# Quarter-wave-shifted DFB laser: threshold and field peaking

**Question.** An index-coupled distributed-feedback (DFB) laser of length $L$ has perfectly antireflecting facets at $z=\pm L/2$ and a quarter-wave shift at $z=0$. (a) Derive the coupled-wave equations. (b) Find the threshold gain of the mode at the Bragg frequency. (c) Find the intensity profile and the centre-to-end ratio. (d) Find the limits for large $\kappa L$. (e) Evaluate the results for an InGaAsP device at 1550 nm with $\kappa L$ = 1.25.

## Premises and conventions

- The time factor is $e^{i\omega t}$, so $e^{-i\beta_0 z}$ travels towards $+z$. One transverse mode is present, and its field obeys $E''+k^2(z)E=0$ with
$$k^2=\beta^2+2i\alpha\beta+4\kappa\beta\cos(2\beta_0z+\Omega).$$
- $\alpha$ is the net amplitude gain per length, uniform along the device; the power gain is $2\alpha$. The coupling coefficient $\kappa>0$ is real.
- $\alpha$, $\kappa$ and the detuning $\delta=\beta-\beta_0$ are small compared with $\beta_0$, and the wave envelopes vary slowly over a grating period.
- The grating period is $\Lambda=\pi/\beta_0$. The phase is $\Omega=0$ for $z<0$ and $\Omega=\pi$ for $z>0$. This jump displaces the pattern by $\Lambda/2=\pi/(2\beta_0)$, a quarter of the wavelength $2\pi/\beta_0$ in the guide.
- No light enters from outside, and the facets do not reflect: $R(-L/2)=0$ and $S(L/2)=0$ for the envelopes defined next.

## (a) Coupled-wave equations

Insert $E=R(z)e^{-i\beta_0z}+S(z)e^{i\beta_0z}$. Drop $R''$ and $S''$, drop the terms in $e^{\pm3i\beta_0z}$, and use $\beta^2-\beta_0^2\approx2\beta_0\delta$. The cosine turns $S$ into a term $2\kappa\beta_0e^{-i\Omega}S$ at $e^{-i\beta_0z}$, and $R$ into $2\kappa\beta_0e^{i\Omega}R$ at $e^{i\beta_0z}$. Collecting each exponential gives

$$-2i\beta_0R'+2\beta_0(\delta+i\alpha)R+2\kappa\beta_0e^{-i\Omega}S=0,$$
$$2i\beta_0S'+2\beta_0(\delta+i\alpha)S+2\kappa\beta_0e^{i\Omega}R=0.$$

Solving for the derivatives,

$$R'=(\alpha-i\delta)R-i\kappa e^{-i\Omega}S,\qquad S'=-(\alpha-i\delta)S+i\kappa e^{i\Omega}R.$$

The coefficients are finite, so $R$ and $S$ are continuous at $z=0$. The shift changes $\kappa$ into $-\kappa$ for $z>0$.

## (b) Threshold at $\delta=0$

In either half, differentiating once more and eliminating the other wave gives $R''=\gamma^2R$ and $S''=\gamma^2S$, with

$$\gamma^2=\kappa^2+\alpha^2.$$

**Right half.** The condition $S(L/2)=0$ gives, with $u=\gamma(L/2-z)$,

$$S=A\sinh u,\qquad R=-\frac{i}{\kappa}A(\gamma\cosh u-\alpha\sinh u),$$

where $R$ follows from $S'=-\alpha S-i\kappa R$.

**Left half.** The condition $R(-L/2)=0$ gives, with $v=\gamma(L/2+z)$,

$$R=B\sinh v,\qquad S=\frac{i}{\kappa}B(\gamma\cosh v-\alpha\sinh v),$$

where $S$ follows from $R'=\alpha R-i\kappa S$.

**Matching.** Write $s=\sinh(\gamma L/2)$ and $P=\gamma\cosh(\gamma L/2)-\alpha s$. Continuity at $z=0$ requires

$$Bs=-\frac{i}{\kappa}AP,\qquad As=\frac{i}{\kappa}BP.$$

Multiplying the two equations and cancelling $AB$ gives $s^2=P^2/\kappa^2$. Since $\gamma>|\alpha|$ and $\cosh>\sinh$, $P$ is positive, so $P=\kappa s$. Division by $s$ yields

$$\boxed{\gamma\coth\frac{\gamma L}{2}=\kappa+\alpha}$$

Without the shift both factors would be $i/\kappa$, and the condition would be $s^2=-P^2/\kappa^2$. This has no solution with real $\alpha$, so the unshifted grating has no mode at $\delta=0$.

**One solution.** Square the boxed equation and subtract $\gamma^2$. With $\coth^2-1=1/\sinh^2$ and $(\kappa+\alpha)^2-\gamma^2=2\kappa\alpha$,

$$\frac{\sinh^2(\gamma L/2)}{\gamma^2}=\frac{1}{2\kappa\alpha}.\tag{1}$$

Hence $\alpha>0$. For positive $\alpha$ the squaring is reversible, because both sides of the boxed equation are positive. The function $\sinh(y)/y$ increases for $y>0$, so the left side of (1) rises with $\alpha$ from a finite value, while the right side falls from infinity to zero. There is exactly one threshold $\alpha$ for each $\kappa L$.

## (c) Intensity profile

Averaged over a grating period, the cross terms of $|E|^2$ vanish, leaving $I=|R|^2+|S|^2$. Matching with $P=\kappa s$ gives $A=iB$, so $|A|=|B|$ and $I$ is even in $z$. At the facet, $I_{\rm end}=|A|^2\gamma^2/\kappa^2$. With $u=\gamma(L/2-|z|)$,

$$\frac{I}{I_{\rm end}}=\frac{\kappa^2}{\gamma^2}\sinh^2u+\left(\cosh u-\frac{\alpha}{\gamma}\sinh u\right)^2=\cosh2u-\frac{\alpha}{\gamma}\sinh2u,\tag{2}$$

where $\kappa^2+\alpha^2=\gamma^2$ was used.

**Centre.** Here $|S|^2=|A|^2s^2$ and $|R|^2=|A|^2P^2/\kappa^2=|A|^2s^2$. With (1),

$$\boxed{\frac{I(0)}{I_{\rm end}}=\frac{2\kappa^2s^2}{\gamma^2}=\frac{\kappa}{\alpha}}$$

**Peak.** For $z>0$ the coupled equations give
$$I'=2\alpha(|R|^2-|S|^2)-4\kappa\,{\rm Im}(R^*S).$$
At $z=0^+$, $R=-iS$, so the first term vanishes and ${\rm Im}(R^*S)=|S|^2=I(0)/2$. Thus $I'(0^+)=-2\kappa I(0)$, and by symmetry the slope at $0^-$ is $+2\kappa I(0)$. The intensity has a cusp-shaped local maximum at the shift.

**Minimum.** Equation (2) is convex in $u$, since its second derivative is $4I/I_{\rm end}>0$. The intensity falls on leaving the centre and, because the $u$-derivative of (2) at $u=0$ is $-2\alpha/\gamma$, it rises on reaching the facet. The minimum therefore lies inside each half, at $\tanh2u=\alpha/\gamma$, with the value

$$\frac{I_{\min}}{I_{\rm end}}=\sqrt{1-\frac{\alpha^2}{\gamma^2}}=\frac{\kappa}{\gamma}.$$

## (d) Large $\kappa L$

Let $\rho=\kappa/\alpha$. From (1) and $\cosh\gamma L=1+2\sinh^2(\gamma L/2)$,

$$\cosh\gamma L=1+\rho+\frac1\rho,\qquad \gamma L=\kappa L\sqrt{1+\rho^{-2}}.\tag{3}$$

Equation (3) gives $\kappa L$ as a continuous function of $\rho$. Part (b) showed that each $\kappa L$ belongs to one $\rho$, so this function is strictly monotonic. It grows without bound as $\rho\to\infty$; hence $\rho$ increases with $\kappa L$ and tends to infinity with it.

Because $\sqrt{1+x}\le1+x/2$,

$$0<\gamma L-\kappa L\le\frac{\kappa L}{2\rho^2}.$$

By (3), $\kappa L<\gamma L$ grows no faster than $\ln(2\rho)$, so this difference tends to zero. Therefore $\cosh\kappa L/\cosh\gamma L\to1$, while (3) gives $\cosh\gamma L/\rho\to1$. The result, in the sense that the ratio of the two sides tends to one, is

$$\boxed{\frac{I(0)}{I_{\rm end}}\to\cosh\kappa L,\qquad \alpha\to2\kappa e^{-\kappa L}}$$

The second form follows from $\alpha=\kappa/\rho$ and $\cosh\kappa L\to\tfrac12e^{\kappa L}$.

**Equal centre and end intensities.** Setting $\rho=1$ in (3) gives $\cosh(\sqrt2\,\kappa L)=3$, or $\kappa L=\sqrt2\ln(1+\sqrt2)$ = 1.246. Above this value the centre is brighter than the ends; below it, the ends are brighter.

## (e) Numerical illustration

The model device has $\kappa L$ = 1.25, a Bragg wavelength of 1550 nm in vacuum, an assumed length of 400 µm and an assumed effective index of 3.2.

1. The grating period is $\Lambda=\lambda/(2n_{\rm eff})$ = 242 nm, and the shift is $\Lambda/2$ = 121 nm.
2. The coupling coefficient is $\kappa$ = 31.25 cm⁻¹.
3. The numerical root of the threshold equation is $\alpha L$ = 1.243. Hence $\alpha$ = 31.1 cm⁻¹, and the net modal power gain is $2\alpha$ = 62.1 cm⁻¹.
4. The centre-to-end ratio is $\kappa/\alpha$ = 1.006.
5. The minimum is $\kappa/\gamma$ = 0.709 of the end intensity, at a distance $\operatorname{artanh}(\alpha/\gamma)/(2\gamma)$ = 99.5 µm from each facet.

**Power check.** The coupled equations give $(|R|^2-|S|^2)'=2\alpha I$ in both halves. Integration over the device gives $2I_{\rm end}=2\alpha L\bar I$, so the mean intensity must satisfy $\bar I/I_{\rm end}=1/(\alpha L)$ = 0.805. Averaging profile (2) numerically gives 0.805, in agreement.

**Use of the limits.** At this $\kappa L$ the large-coupling forms would give $\alpha L$ = 0.716, which is too low, and a centre-to-end ratio of 1.89, which is too high. The full threshold equation is therefore the one to use here. Centre and ends are nearly equally bright, but the profile between them is not flat.

The plot below shows profile (2) from the shift to one facet for $\kappa L$ = 1, 1.25 and 2, each at its own threshold gain; the other half is its mirror image. Each curve falls from the shift to a minimum and rises again towards the facet. The centre is dimmer than the end for $\kappa L=1$, nearly equal to it for the model device, and clearly brighter for $\kappa L=2$.

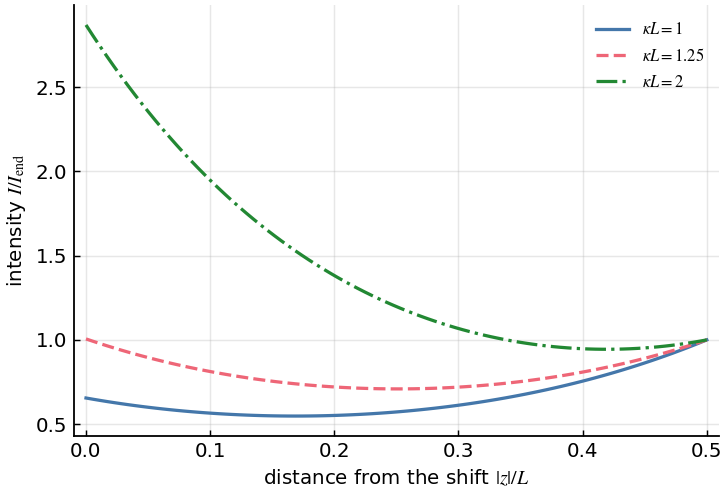

